# How a zinc pulse limit responds to frequency, layer thickness, diffusivity and duty cycle

Dear colleague,

Your zinc sulfate bath is pulsed at 200 Hz with a duty cycle of 0.2, and the diffusion layer is 100 µm thick. Suppose you change one condition and keep the others:

1. the frequency drops to 50 Hz;
2. the layer thins to 50 µm;
3. the diffusion coefficient doubles;
4. the duty cycle drops to 0.1.

In each case, does the highest usable pulse current density rise or fall, and by how much?

## The model and its conventions

Let $c(x,t)$ be the zinc ion concentration, with the cathode at $x=0$ and $c=c_b$ held at $x=\delta$. Transport in the layer is planar diffusion with constant $D$; migration is left out. All the current reduces zinc ions, with $n=2$ electrons per ion. Cathodic current counts as positive. It equals $i_p$ for a time $gT$ and zero for the rest of each period $T=1/f$, where $0<g<1$. The periodic state has been reached.

The pulse limit $i_{pl}$ is the value of $i_p$ at which the lowest surface concentration in the period is zero. The direct-current limit is $i_L=nFDc_b/\delta$. I take $c_b=$ 500 mol/m³ as given and an assumed $D=$ 7 × 10⁻¹⁰ m²/s, so the currents below are those of the model.

## Where the limit comes from

Write $u=c_b-c$ and $j=i_p/(nF)$. Then $u_t=Du_{xx}$, with $u(\delta,t)=0$ and $-Du_x(0,t)$ equal to the ion flux consumed. A flux impulse of unit size produces the surface deficit

$$K(t)=\frac{2}{\delta}\sum_{m=1}^{\infty}e^{-\lambda_m Dt/\delta^2},\qquad \lambda_m=\left(m-\tfrac12\right)^2\pi^2 .$$

Start the clock at the beginning of a pulse. While the current is on,

$$\frac{du(0,t)}{dt}=j\left[K(t)-K(t+T-gT)+K(t+T)-K(t+2T-gT)+\dots\right].$$

$K$ decreases with time, so each successive pair is positive and the deficit grows. In the pause the derivative is a sum of terms $K(t+kT)-K(t+kT-gT)$, all negative. The surface concentration is therefore lowest at the end of the pulse, $t=gT$.

Now resolve the rectangular current into harmonics. A flux $\hat{\jmath}\,e^{i\omega t}$ gives a deficit profile proportional to $\sinh[k(\delta-x)]$ with $k=\sqrt{i\omega/D}$. Its surface value is $(\hat{\jmath}\,\delta/D)\tanh(s)/s$, where $s=k\delta$. Set $\tau=DT/\delta^2$ and $s_n=\sqrt{2\pi i n/\tau}$. At $t=gT$ the condition $u=c_b$ becomes

$$\frac{i_L}{i_{pl}}=g+2\,\mathrm{Re}\sum_{n=1}^{\infty}\frac{e^{2\pi i n g}-1}{2\pi i n}\,\frac{\tanh s_n}{s_n}.$$

For $\tau\ll1$, replace $\tanh s_n$ by 1. The sum becomes

$$\frac{2\sqrt{\tau}}{(2\pi)^{3/2}}\sum_{n=1}^{\infty}\frac{\cos(2\pi n g-3\pi/4)-\cos(3\pi/4)}{n^{3/2}}.$$

Here the Hurwitz zeta function enters. It is the analytic continuation in $s$ of $\zeta(s,a)=\sum_{k\ge0}(k+a)^{-s}$, and $\zeta(s)=\zeta(s,1)$. Hurwitz's formula for $0<a\le1$ reads

$$\zeta\left(-\tfrac12,a\right)=\frac{\sqrt{\pi}}{(2\pi)^{3/2}}\sum_{n=1}^{\infty}\frac{\cos(2\pi n a-3\pi/4)}{n^{3/2}}.$$

Applied at $a=g$ and at $a=1$, it gives

$$\boxed{\frac{i_L}{i_{pl}}\simeq g+\frac{2}{\sqrt{\pi}}\frac{\sqrt{DT}}{\delta}\,H(g),\qquad H(g)=\zeta\left(-\tfrac12,g\right)-\zeta\left(-\tfrac12\right)}$$

The error comes from $\tanh s_n-1=-2/(e^{2s_n}+1)$. Since $\mathrm{Re}\,s_n=\sqrt{\pi n/\tau}$ and $|e^{2\pi i n g}-1|\le2$, its size is at most

$$\frac{4\,\zeta(3/2)}{\pi\sqrt{2\pi}}\,\frac{\sqrt{\tau}}{e^{2\sqrt{\pi/\tau}}-1}.$$

The correction is thus exponentially small in $1/\sqrt{\tau}$. Among your original condition and the four changes, the largest $\tau$ is 0.00140, for which this bound is 3.5 × 10⁻⁴³.

## Prediction by reasoning

Divide the boxed result by $i_L$:

$$\frac{1}{i_{pl}}=\frac{1}{nFc_b}\left[\frac{g\delta}{D}+2H(g)\sqrt{\frac{T}{\pi D}}\right].$$

The first term is the steady deficit from the mean current, which spans the whole layer. The second is the ripple, and it does not contain $\delta$.

Two properties of $H$ are needed below. It vanishes as $g\to0$ and at $g=1$. Its second derivative, $H''(g)=-\tfrac14\zeta(\tfrac32,g)$, is negative. Hence $H$ is positive between these ends, and $H(g)/g$ falls as $g$ rises.

**Lower frequency.** At a quarter of the frequency the period is four times as long. The ripple term doubles and the steady term stays, so $i_{pl}$ falls, but by less than a factor of two.

**Thinner layer.** Halving $\delta$ halves the steady term and leaves the ripple alone. So $i_{pl}$ rises by less than a factor of two, although $i_L$ doubles.

**Faster diffusion.** Doubling $D$ halves the steady term and divides the ripple by $\sqrt2$. So $i_{pl}$ rises by a factor between $\sqrt2$ and 2.

**Shorter duty cycle.** Halving $g$ halves the steady term. Because $H(g)/g$ grows, the ripple term shrinks by less than half, if it shrinks at all. The sum therefore stays above half its old value, and $i_{pl}$ cannot double. The largest permitted mean current density, $g\,i_{pl}$, falls.

The size of each effect depends on the ripple's share of the bracket,

$$\phi=\frac{\text{ripple term}}{\text{steady term}+\text{ripple term}}.$$

For small changes at fixed $g$,

$$d\ln i_{pl}=\tfrac12\phi\,d\ln f-(1-\phi)\,d\ln\delta+\left(1-\tfrac12\phi\right)d\ln D+d\ln c_b .$$

A small $\phi$ means a weak response to frequency and a nearly proportional response to $1/\delta$ and $D$.

## Prediction by calculation

At your original condition $H=$ 0.2887 and $\phi=$ 2.96 %. The finite changes at fixed $g$ then follow from $\phi$ alone:

- Frequency to one quarter: $i_{pl}$ is multiplied by $1/(1+\phi)=$ 0.9713.
- Thickness to one half: the factor is $2/(1+\phi)=$ 1.943.
- Diffusion coefficient doubled: the factor is $2/[1+(\sqrt2-1)\phi]=$ 1.976.

For the duty cycle, $H$ has to be evaluated again. At $g=$ 0.1 it is 0.2400, and the factor is 1.962.

The table gives the current densities. The fourth data row uses the assumed doubled value $D=$ 1.4 × 10⁻⁹ m²/s. The last column compares the permitted mean current with the direct-current limit of the same row.

| Condition | $i_L$ (mA/cm²) | $i_{pl}$ (mA/cm²) | $i_{pl}$ relative to original | $g\,i_{pl}/i_L$ |
|---|---:|---:|---:|---:|
| original | 67.54 | 327.7 | 1 | 0.9704 |
| frequency 50 Hz | 67.54 | 318.3 | 0.9713 | 0.9426 |
| diffusion layer 50 µm | 135.1 | 636.6 | 1.943 | 0.9426 |
| doubled $D$ | 135.1 | 647.5 | 1.976 | 0.9587 |
| duty cycle 0.1 | 67.54 | 642.8 | 1.962 | 0.9518 |

For frequency, thickness and diffusivity the signs agree with the reasoning. For the shorter duty cycle the calculation gives a rise, by less than the factor of two that the reasoning excludes. The second and third data rows have the same $\tau$ and $g$, hence the same $i_{pl}/i_L$. Yet the pulse limit falls in one and rises in the other, because $i_L$ doubles when the layer is halved. A ratio to $i_L$ therefore does not by itself tell you which way the pulse limit has moved.

The last column falls in every changed row. Each change makes the ripple larger relative to the steady deficit, even where the pulse limit itself rises.

## What a linear profile would predict

Ibl's estimate replaces the ripple by a linear concentration profile in a pulsating layer of thickness $\delta_p$. Let the concentration there be uniform, $c_e$, when the pulse begins, and let the outer layer supply the mean flux $gj$. At the limit, the profile at the end of the pulse runs from zero to $c_e=j\delta_p/D$. The ions removed from the pulsating layer satisfy

$$\tfrac12 c_e\delta_p=(1-g)j\,gT,\qquad\text{so}\qquad \delta_p=\sqrt{2g(1-g)DT}.$$

Adding the concentration drop $gj(\delta-\delta_p)/D$ across the outer layer gives

$$\frac{i_L}{i_{pl}}\approx g+(1-g)\frac{\delta_p}{\delta}.$$

This has the same $\sqrt{DT}/\delta$ dependence but a different coefficient. At your duty cycle its ripple term is 1.39 times the one from the diffusion equation. For the drop to 50 Hz it predicts a factor of 0.9610 in $i_{pl}$, against 0.9713 from the zeta-function result. The sign survives, but the loss is overstated.

## One more change: raising the frequency

Suppose you go above 200 Hz instead. The ripple term shrinks as $f^{-1/2}$, while the steady term remains. Even with the ripple removed altogether, $i_{pl}$ would reach $i_L/g$, a gain of

$$\frac{\phi}{1-\phi}$$

or 3.05 % over the original condition. Any finite increase in frequency gives less. In this model, thinning the layer to 50 µm raises the pulse limit far more than any increase in frequency can.

Frequency is varied in the plot of $i_{pl}$ for layers of 100 µm and 50 µm, with $g=$ 0.2, $D=$ 7 × 10⁻¹⁰ m²/s and $c_b=$ 500 mol/m³ held fixed. The curve for your original layer levels off towards its ceiling $i_L/g$, while the curve for the thinner layer lies above that ceiling over the whole range shown.

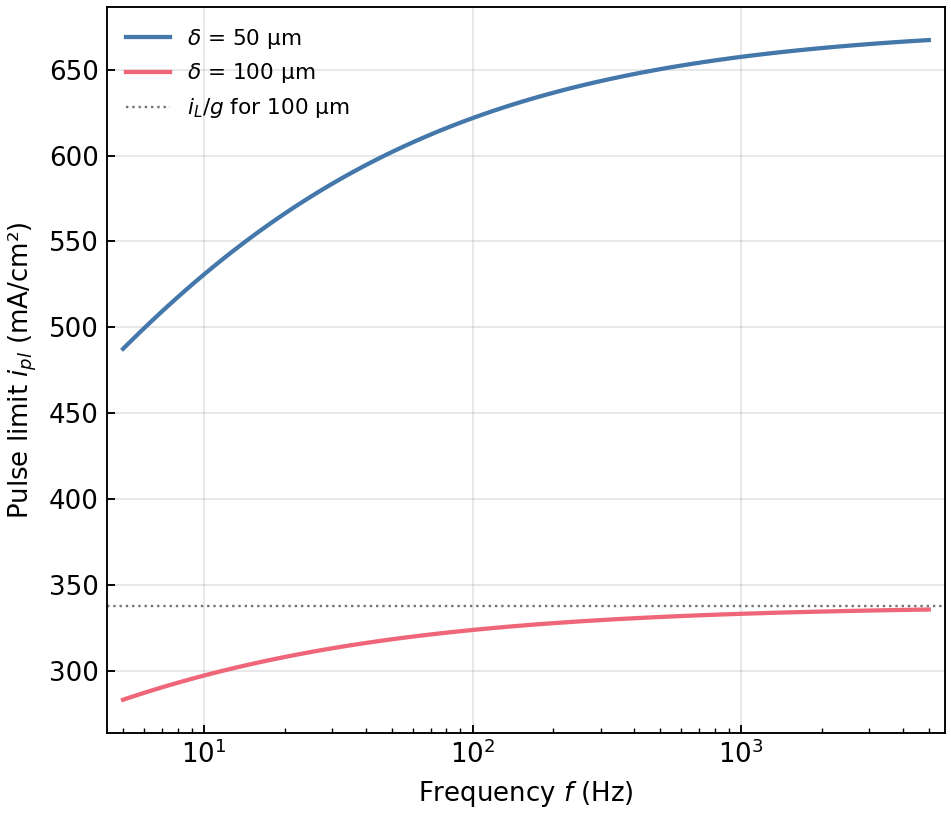

